Question: Where does the balance in the oxygen density model come from, and what changes for La₂O₃ on SiO₂?

Two oxides meet at a flat interface, and their areal oxygen densities differ by S. O²⁻ ions cross the interface, n of them per unit area, and reduce the mismatch. The energy per area is written as

E(n) = (K/2)(S − 2n)² + (2qn)² d/(2ε).

I would like to see each term derived, then the equilibrium n and the potential step. Why does the step have a ceiling KS/q that contains neither d nor ε, and why is it q there and not 2q, although each ion carries two charges? Finally, what happens to the signs for La₂O₃/SiO₂ if S is negative?

Answer

In short: the minimum lies at n = KS/(2K + 2q²d/ε), and the step is V = 2qnd/ε. At the minimum V also equals K(S − 2n)/q, which is the unrelaxed part of the mismatch times K/q. That part is smaller in magnitude than S, and this gives the ceiling. A negative S reverses the ion transfer and the step, and leaves the magnitudes as they are. The derivation follows.

1. Conventions and premises

Let L denote the La₂O₃ side and O the SiO₂ side. The z axis points from SiO₂ to La₂O₃. The elementary charge q is positive, so an O²⁻ ion carries −2q.

The signed quantities are

S = N_L − N_O, the initial difference of the areal oxygen densities,
n = number of O²⁻ ions per area moved from L to O,
V = φ_L − φ_O, the electrostatic potential of the L side minus that of the O side.

A negative n means that |n| ions per area move from O to L.

The model rests on these premises.

(a) The transfer is averaged over the interface plane, so n is a continuous variable and all fields depend on z alone.

(b) The mismatch that remains after the transfer costs an energy per area equal to K/2 times its square. The stiffness K is positive, has the dimension energy × area, and does not depend on n.

(c) Each transferred ion leaves a charge +2q in a plane on the L side and adds −2q in a plane on the O side. The planes are a fixed distance d > 0 apart, with a linear dielectric of permittivity ε between them.

(d) There is no other charge near the interface and no externally applied field while the ions settle.

(e) Apart from the energies in (b) and (c), an oxygen ion has the same energy on both sides. This excludes a further term linear in n.

(f) Equilibrium is the minimum of the energy. Configurational entropy is left out.

2. The mismatch term

Moving n ions per area from L to O changes the two densities to

N_L − n and N_O + n.

Their difference is

(N_L − n) − (N_O + n) = S − 2n.

One transferred ion therefore changes the difference by two: it is missing on one side and added on the other. With premise (b),

E_mis(n) = (K/2)(S − 2n)².

Without electrostatics the minimum would be n = S/2, where both sides have the same density.

3. The electrostatic term

Write Q = 2qn for the charge per area of the L plane. The O plane carries −Q. Put the O plane at z = 0 and the L plane at z = d.

The pair is neutral and no external field is applied, so the displacement D vanishes outside the pair. Gauss's law for a flat box around the O plane then gives, between the planes,

D_z = −Q, and hence E_z = −Q/ε.

The potential difference is

V = φ(d) − φ(0) = −∫₀ᵈ E_z dz = Qd/ε = 2qnd/ε.

The energy is the work needed to build up the charge. When the planes already carry ±Q′, transferring a further dQ′ costs (Q′d/ε) dQ′ per area. Thus

E_el = ∫₀^Q (Q′d/ε) dQ′ = Q²d/(2ε) = (2qn)² d/(2ε).

The factor 1/2 arises because the potential difference grows along with the charge.

If the space between the planes consists of a SiO₂ part (d₁, ε₁) and a La₂O₃ part (d₂, ε₂), with no free charge where they meet, D is the same in both parts. The potential differences add, and every formula here holds with

d/ε replaced by d₁/ε₁ + d₂/ε₂.

4. The minimum

The sum of the two terms is the energy in the question:

E(n) = (K/2)(S − 2n)² + 2q²n²d/ε.

Its derivative is

dE/dn = 2[−K(S − 2n) + 2q²nd/ε].

Setting this to zero and collecting n gives

n (2K + 2q²d/ε) = KS,

and therefore

n₀ = KS / (2K + 2q²d/ε).

The second derivative is 2(2K + 2q²d/ε). It is positive and independent of n, so E is an upward parabola and n₀ is its one minimum.

A dimensionless ratio makes the result easier to read. Define

x = q²d/(εK).

It compares the electrostatic stiffness with the mismatch stiffness. Then

n₀ = S / [2(1 + x)],

and completing the square gives

E(n) = (KS²/2) · x/(1 + x) + 2K(1 + x)(n − n₀)².

To check this, expand the square. The n² coefficient is 2K(1 + x). The linear coefficient is −2n₀ times this, which equals −2KS. The constant is (KS²/2)[x/(1 + x) + 1/(1 + x)] = KS²/2. These are the coefficients of the original energy.

Since E(0) = KS²/2, the transfer lowers the energy per area by

E(0) − E(n₀) = KS² / [2(1 + x)] = KSn₀.

This is positive for either sign of S, because n₀ and S have the same sign.

The donor side must also hold enough oxygen. Since x > 0, |n₀| < |S|/2. The donor is the side with the higher density, and its density exceeds that of the other side by |S|. It therefore holds more than |n₀| ions per area, and the minimum is attainable.

5. The step and its ceiling

Insert n₀ into V = 2qnd/ε:

V = (2qd/ε) · S/[2(1 + x)] = (qSd/ε)/(1 + x).

Because qd/ε = Kx/q, this becomes

V = (KS/q) · x/(1 + x).

The fraction x/(1 + x) lies between 0 and 1 for every positive x. Hence

for S > 0: 0 < V < KS/q,
for S < 0: KS/q < V < 0.

In both cases |V| < K|S|/q.

The condition dE/dn = 0 shows the reason directly. Written with V, it reads

2K(S − 2n) = 2qV.

The left side is the mismatch energy released per further ion moved from L to O. The right side is the electrostatic work for that ion: moving −2q from φ_L to φ_O costs −2q(φ_O − φ_L) = 2qV. At equilibrium the two are equal, so

V = K(S − 2n₀)/q.

This answers the question about q and 2q. The ion carries two charges, which puts a 2 on the right. It also changes the density difference by two, which puts a 2 on the left. The factors cancel.

It also explains why d and ε are absent from the ceiling. The potential step is held up by the mismatch that is still unrelaxed. That mismatch starts at S and shrinks in magnitude as ions cross, so it cannot support a step larger in magnitude than K|S|/q.

6. Two limits

Define the length

d₀ = εK/q².

Then x = d/d₀, and the step becomes

V = (KS/q) · d/(d + d₀).

Its magnitude grows with d, since the derivative of d/(d + d₀) is d₀/(d + d₀)² > 0. At d = d₀ it has reached half the ceiling.

For d/d₀ → 0, n₀ tends to S/2. The mismatch relaxes fully, and V approaches qSd/ε to leading order in d/d₀.

For d/d₀ → ∞, n₀ tends to zero while V tends to KS/q. Fewer ions cross, but each contributes more to the step because its charge is displaced farther.

For nonzero S the two limiting forms combine as reciprocals:

1/V = q/(KS) + ε/(qSd).

Both terms on the right have the same sign. Therefore |V| lies below K|S|/q and also below q|S|d/ε. The second bound is the step that complete relaxation of the mismatch would produce.

7. Mismatch of opposite sign

Replace S by −S and n by −n in E. Both squares keep their values, so

E(−n; −S) = E(n; S).

The minimum for −S therefore lies at −n₀, and the step is −V. No new calculation is needed.

For N_L < N_O the mismatch S is negative, and the chain of signs is:

• n₀ < 0: the ions move from SiO₂ to La₂O₃.
• The SiO₂ plane is left positive, and the La₂O₃ plane becomes negative.
• V < 0: the electrostatic potential is lower on the La₂O₃ side.
• The electrostatic energy −qφ of an electron is higher on the La₂O₃ side by q|V|.

The sign carries over to the flat-band voltage of a gate/La₂O₃/SiO₂/Si stack. Let μ be the bulk chemical potential of electrons measured from the local electrostatic energy −qφ. The electrochemical potential is μ − qφ, and the gate voltage is its difference between gate and silicon, divided by −q:

V_G = (φ_gate − φ_Si) − (μ_gate − μ_Si)/q.

Assume that the oxides contain no other charge and that the potential steps at the other interfaces stay fixed. At flat band the silicon carries no net charge, and the ion planes are neutral as a pair. By Gauss's law the field is then zero in both oxides outside the pair. The pair contributes V to φ_gate − φ_Si, so

ΔV_FB = V.

A negative S thus shifts the flat-band voltage to more negative values in this model.

8. Numerical illustration: La₂O₃/SiO₂

First comes the areal density. I use the convention that a volume density ρ of oxygen corresponds to one ion in a cube of edge ρ^(−1/3). One ion per cube face gives

N = ρ^(2/3).

For La₂O₃ the compiled lattice constants are a = 3.934 Å (Santana 2016) and c = 6.13 Å (Rustad 2011). The model cell is assumed to be hexagonal, with 3 oxygen ions in it. Its volume is

(√3/2)a²c = 82.2 Å³,

and therefore

N_L = 1.101 × 10¹⁵ cm⁻².

The remaining inputs are assumed parameters of the model:

N_O = 1.25 × 10¹⁵ cm⁻² for the SiO₂ layer,
K = 0.5 eV nm²,
d = 0.3 nm,
ε = 6 ε₀.

The mismatch is

S = N_L − N_O = −1.49 × 10¹⁴ cm⁻²,

which has the negative sign treated in section 7.

The electrostatic stiffness is q²d/ε = 0.905 eV nm². Division by K gives x = 1.81. The transfer is then

n₀ = KS/(2K + 2q²d/ε) = −2.66 × 10¹³ cm⁻².

The minus sign means transfer from SiO₂ to La₂O₃, with one ion per 3.76 nm² of interface. The remaining mismatch is S − 2n₀ = −9.62 × 10¹³ cm⁻².

The step is

V = 2qn₀d/ε = −0.481 V.

The balance form K(S − 2n₀)/q gives the same value. The two bounds on the magnitude are

K|S|/q = 0.747 V,
q|S|d/ε = 1.35 V,

and |V| lies below both. The transfer lowers the energy by KSn₀ = 0.199 eV per nm².

How does the step pass from one bound to the other as the planes move apart? The plot shows |V| against d on logarithmic axes, with S = −1.49 × 10¹⁴ cm⁻², K = 0.5 eV nm² and ε = 6 ε₀ held fixed. At small d the step follows the line of complete relaxation, and around d₀ = 0.166 nm, where the two bounds cross, it bends over towards the ceiling.

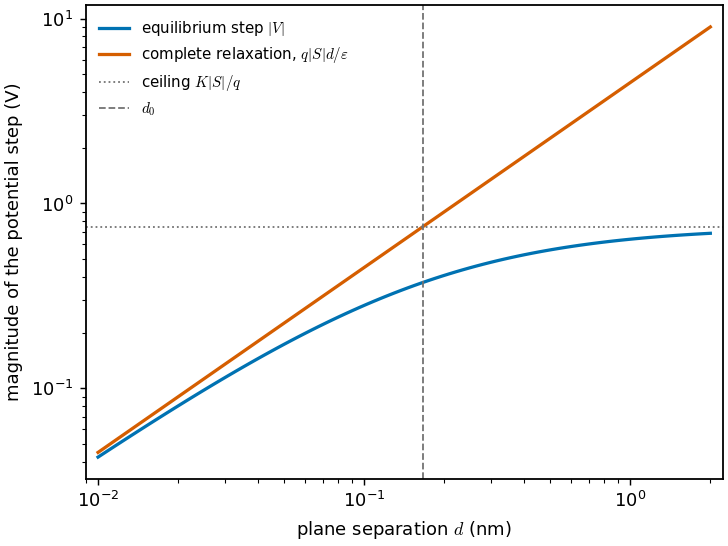

Because S is a difference of two densities, the result depends strongly on the assumed N_O. V is proportional to S, so a small relative change of N_O changes V by 8.37 times that relative change.

With these assumed parameters, the model gives a flat-band shift of −0.481 V from the La₂O₃/SiO₂ interface.